# Pao–Sah reduction for a body of arbitrary cross-section

## Statement

A prismatic semiconductor body carries electrons along $x$ from the source at $x=0$ to the drain at $x=L$. Its cross-section $S$ has any shape and is the same at every $x$. Let $V(x)$ be the electron quasi-Fermi potential, uniform over each cross-section, with $V(0)=0$ and $V(L)=V_{DS}>0$. Let $\mu$ be the constant electron mobility along $x$, and let

$$Q=q\int_S n\,dA \tag{1}$$

be the magnitude of the mobile charge per unit channel length. Under premises 1–4 below, drift and diffusion together give the drain current

$$I=\frac{\mu}{L}\int_0^{V_{DS}}Q(V)\,dV . \tag{2}$$

If premise 5 holds as well, $Q(V)$ is fixed by the cross-section and the gate voltage, and does not depend on $L$ or $V_{DS}$. Where $Q(V)$ is continuous, the output conductance at fixed gate voltage is then

$$\frac{\partial I}{\partial V_{DS}}=\frac{\mu}{L}\,Q(V_{DS}). \tag{3}$$

## Conventions and premises

The elementary charge is $q>0$, the electrostatic potential is $\psi$, and the electron density is $n$. The current $I$ is counted positive when conventional current enters at the drain and leaves at the source, so it flows towards $-x$. The thermal voltage is $\phi_t=k_BT/q$. A prime on $V$ or $Q$ denotes $d/dx$, and the subscript $t$ on a vector or gradient denotes its part in the plane of the cross-section.

1. **Local statistics.** The density is $n=f(\psi-V)$, where $f$ is a smooth, positive, strictly increasing function. Boltzmann statistics are the case $f(u)=n_r e^{u/\phi_t}$ with a constant reference density $n_r$.
2. **Drift and diffusion.** The current density along the channel is
$$J_x=-q\mu n\,\frac{\partial\psi}{\partial x}+qD\,\frac{\partial n}{\partial x}, \tag{4}$$
where $D$ is a function of the local density. $J_x$ vanishes in equilibrium, where $V$ is constant, whatever the gradient of $\psi$.
3. **Transverse equilibrium.** $V$ depends on $x$ alone. This is the limit of a large transverse mobility $\mu_t$ at fixed $\mu$.
4. **Conservation.** The state is steady, electrons are neither generated nor recombined in the channel, and no current crosses the lateral surface of the body.
5. **Gradual channel.** Gate, insulator and fixed charge are the same at every $x$, and $\psi$ at each $x$ solves the transverse Poisson problem
$$\nabla_t\cdot(\varepsilon\nabla_t\psi)=-\rho_f+qn, \tag{5}$$
where $\rho_f$ is the fixed charge density and $n=0$ outside $S$. The problem is posed on the connected section $\Omega$ of body and insulator. On the gate, $\psi$ has a prescribed value; on the rest of the outer boundary the normal displacement is zero. The permittivity $\varepsilon$ is positive.

## Proof

### Step 1: drift and diffusion combine into one gradient

In equilibrium $V$ is constant, so premise 1 gives $\partial n/\partial x=f'(\psi-V)\,\partial\psi/\partial x$. Equation (4) becomes

$$0=q\left[-\mu f+D f'\right]\frac{\partial\psi}{\partial x}.$$

Since this holds for every gradient of $\psi$, the bracket vanishes:

$$D\,f'(\psi-V)=\mu\,f(\psi-V). \tag{6}$$

This is the generalised Einstein relation. Both of its sides are functions of the local density, so it carries over to the state with current. For Boltzmann statistics $f'=f/\phi_t$, and (6) reduces to $D=\mu\phi_t$.

Away from equilibrium the chain rule gives

$$\frac{\partial n}{\partial x}=f'(\psi-V)\left(\frac{\partial\psi}{\partial x}-V'\right).$$

Insert this into (4) and use (6):

$$J_x=-q\mu n\frac{\partial\psi}{\partial x}+q\mu n\left(\frac{\partial\psi}{\partial x}-V'\right)=-q\mu n\,V'. \tag{7}$$

The potential gradient cancels at every point of the section, even where $\psi$ and $n$ vary strongly across it.

### Step 2: integrate over the cross-section

By the sign convention, $I(x)=-\int_S J_x\,dA$. In (7) both $\mu$ and $V'$ are uniform over $S$ and leave the integral:

$$I(x)=\mu V'(x)\,q\int_S n\,dA=\mu\,Q(x)\,V'(x). \tag{8}$$

The shape of $S$ enters through the integral $Q$ and in no other way.

### Step 3: the current is the same at every section

Premise 4 gives $\nabla\cdot\mathbf J=0$ in the body. Apply the divergence theorem to the piece of the body between $x_1$ and $x_2$. The lateral surface contributes nothing, so

$$\int_S J_x(x_2)\,dA-\int_S J_x(x_1)\,dA=0 .$$

Hence $I(x_1)=I(x_2)$, and $I$ is a constant.

### Step 4: integrate along the channel

Integrating (8) from source to drain gives

$$IL=\mu\int_0^L Q(x)\,V'(x)\,dx. \tag{9}$$

Because $f>0$, $Q$ is positive, and (8) gives $V'=I/(\mu Q)$. Thus $V'$ has the sign of $I$ throughout the channel. Since $V$ rises by $V_{DS}>0$ in total, $I>0$ and $V$ is strictly increasing. Each value of $V$ between $0$ and $V_{DS}$ therefore belongs to one position $x$, and $Q$ can be written as a function of $V$. Substituting $dV=V'dx$ in (9) and dividing by $L$ yields (2).

The same integration stopped at $x$ gives the position of each quasi-Fermi potential:

$$\frac{x}{L}=\frac{\int_0^{V(x)}Q(V)\,dV}{\int_0^{V_{DS}}Q(V)\,dV}. \tag{10}$$

### Step 5: the charge function belongs to the cross-section

So far $Q(V)$ has been read off along one particular channel in one bias state. Premise 5 makes it a property of the section. In (5), $x$ enters through the parameter $V(x)$ alone, so it remains to show that (5) has at most one solution for given $V$ and gate voltage.

Let $\psi_1$ and $\psi_2$ be two solutions and $w=\psi_1-\psi_2$. Subtract their equations, multiply by $w$ and integrate over $\Omega$. The boundary term vanishes, because $w=0$ on the gate and the normal displacement is zero elsewhere. Integration by parts leaves

$$-\int_\Omega\varepsilon|\nabla_t w|^2\,dA=q\int_S\left[f(\psi_1-V)-f(\psi_2-V)\right]w\,dA .$$

The left side is at most zero. The right side is at least zero, since $f$ increases and the bracket has the sign of $w$. Both sides are therefore zero, $w$ is constant, and its value on the gate makes it zero. So $\psi$ over the section, and with it $Q$, is determined by $V$ and the gate voltage. In (2) the drain voltage then appears in the upper limit alone, and differentiation gives (3). This completes the proof.

Premise 5 omits $\partial^2\psi/\partial x^2$ from Poisson's equation. It does not remove $\partial\psi/\partial x$ from the current: that gradient stays in (4) and cancels in (7).

### Consistency of transverse equilibrium

A quasi-Fermi potential uniform over the section does not require the transverse current to vanish. Write the quasi-Fermi potential as $V(x)+\chi/\mu_t$, where $\chi$ varies over the section. To leading order in $1/\mu_t$ the transverse current density is $\mathbf J_t=-qn\nabla_t\chi$, which is independent of $\mu_t$. With (7), conservation at each point requires

$$\nabla_t\cdot(n\nabla_t\chi)=-\mu\,\frac{\partial}{\partial x}\left(nV'\right),$$

with no normal gradient of $\chi$ at the edge of $S$. For a connected section and a density bounded below by a positive value, this Neumann problem is solvable if the right side integrates to zero over $S$. That integral is $-(\mu/q)\,d(QV')/dx$, which vanishes because $I$ is constant. The correction $\chi/\mu_t$ then tends to zero as $\mu_t$ grows, while the transverse current that redistributes the electrons stays finite.

## A consequence for weak inversion

Take Boltzmann statistics and drop the mobile charge from (5). Then $\psi$ no longer depends on $V$, and (1) gives $Q(V)=Q_0e^{-V/\phi_t}$ for any shape of section, where $Q_0$ is the value at the source. Equation (2) becomes

$$I=\frac{\mu\phi_t Q_0}{L}\left(1-e^{-V_{DS}/\phi_t}\right). \tag{11}$$

Here $\partial\psi/\partial x=0$, so the whole current is diffusion.

## Illustration: a trapezoidal fin

### Model of the charge

The fin has top width $w_t$, base width $w_b$ and height $H$, and its sides are symmetric. The gate covers the top and both sides, and no displacement crosses the base. The area and the gated perimeter are

$$A=\frac{H(w_t+w_b)}{2},\qquad P=w_t+2\sqrt{H^2+\left(\frac{w_b-w_t}{2}\right)^2}. \tag{12}$$

The body is undoped, holes are left out, and Boltzmann statistics apply. Two further premises close the model. First, $\psi$ has one value over the body section, which is the limit of a large body permittivity in (5). Secondly, the insulator of thickness $t$ and relative permittivity $\kappa$ acts as a planar capacitor along the gated perimeter, so the capacitance per unit length is $C=\kappa\varepsilon_0P/t$.

Let $U$ be the gate voltage relative to the source, less the flat-band voltage. Gauss's law and the statistics then read

$$Q=C(U-\psi),\qquad Q=qAn_r\,e^{(\psi-V)/\phi_t}.$$

Eliminate $\psi$ and write $s=Q/(C\phi_t)$ and $b=qAn_r/(C\phi_t)$:

$$s+\ln s=\frac{U-V}{\phi_t}+\ln b. \tag{13}$$

The left side increases strictly from $-\infty$ to $\infty$ for $s>0$, so (13) has one root for each $V$. Taking the exponential gives $se^s=b\,e^{(U-V)/\phi_t}$, hence

$$s(V)=W\!\left(b\,e^{(U-V)/\phi_t}\right), \tag{14}$$

where $W$ is the principal branch of the Lambert function. The charge depends on $V$ and $U$ alone, as (3) requires. The density is also uniform over the section, so (7) makes $J_x$ uniform, and conservation at each point is met without any transverse current.

### Current

At fixed $U$, (13) gives $dV=-\phi_t(1+1/s)\,ds$. With $s_S=s(0)$ and $s_D=s(V_{DS})$, the integral in (2) is

$$\int_0^{V_{DS}}Q\,dV=C\phi_t^2\int_{s_D}^{s_S}(s+1)\,ds,$$

and the current becomes

$$I=\frac{\mu C\phi_t^2}{L}\left[\frac{s_S^2-s_D^2}{2}+(s_S-s_D)\right]. \tag{15}$$

The two terms have separate meanings. Since $\psi=U-Q/C$, integrating (4) over the section with $D=\mu\phi_t$ gives

$$I=-\frac{\mu}{C}\,QQ'-\mu\phi_tQ' . \tag{16}$$

The first part is drift and the second is diffusion. Their averages over the channel length are the first and second terms of (15). Locally their ratio is $Q/(C\phi_t)=s$, so drift carries the fraction $s/(1+s)$ of the current.

By (10), $(s_S^2-s^2)/2+s_S-s$ grows in proportion to $x$, so $(1+s)^2$ falls linearly along the channel:

$$(1+s)^2=(1+s_S)^2-\frac{x}{L}\left[(1+s_S)^2-(1+s_D)^2\right]. \tag{17}$$

### Numbers

The fin is 8 nm wide at the top and 14 nm at the base. Its channel length is 1000 nm, the temperature is 300 K, and the bias is $U$ = 0.8 V and $V_{DS}$ = 0.3 V. The following model parameters are assumed:

- height $H$ = 40 nm;
- insulator thickness $t$ = 1 nm and relative permittivity $\kappa$ = 4;
- reference density $n_r$ = 10¹⁰ cm$^{-3}$;
- mobility $\mu$ = 200 cm$^2$/(V s).

From (12), $A$ = 440 nm$^2$ and $P$ = 88.2 nm. The capacitance is $C$ = 3.12 × 10⁻⁹ F/m, and the thermal voltage is $\phi_t$ = 25.9 mV. Equation (14) then gives the state at the two ends:

| Quantity | Source end | Drain end |
|---|---|---|
| $V$ (V) | 0 | 0.3 |
| $s$ | 10.1 | 0.895 |
| $Q$ (C/m) | 8.14 × 10⁻¹⁰ | 7.23 × 10⁻¹¹ |
| Drift fraction $s/(1+s)$ | 0.910 | 0.472 |

Drift carries the larger share at the source end, and diffusion the larger share at the drain end. Averaged over the channel, the drift term of (15) is 2.10 × 10⁻⁶ A and the diffusion term is 3.84 × 10⁻⁷ A. Their sum is the drain current of the model fin:

$I$ = **2.49 × 10⁻⁶ A**.

Equation (3) gives an output conductance of 1.45 × 10⁻⁶ A/V at this bias. At mid-channel, (17) gives $s$ = 6.95, and (13) then gives $V$ = 0.0906 V. This is less than half of $V_{DS}$: by (8) the gradient $V'=I/(\mu Q)$ is smaller near the source, where $Q$ is larger.

The drain voltage $V_{DS}$ is varied in the plot of the current (15) and its two terms, for the same fin with $U$ = 0.8 V held fixed. The drift term exceeds the diffusion term at every non-zero drain voltage shown. The total current rises steeply at first and then levels off, because its slope (3) is proportional to the charge at the drain end, which falls as $V_{DS}$ grows.

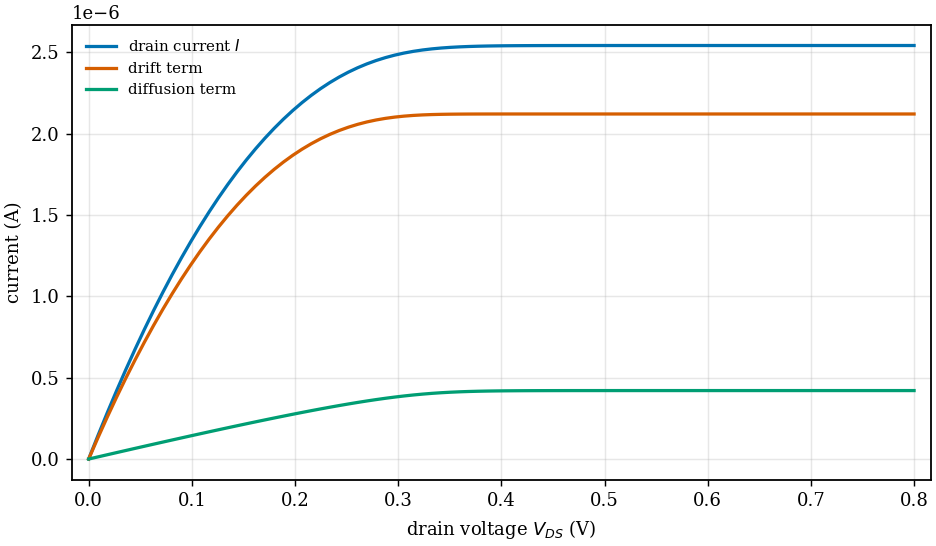

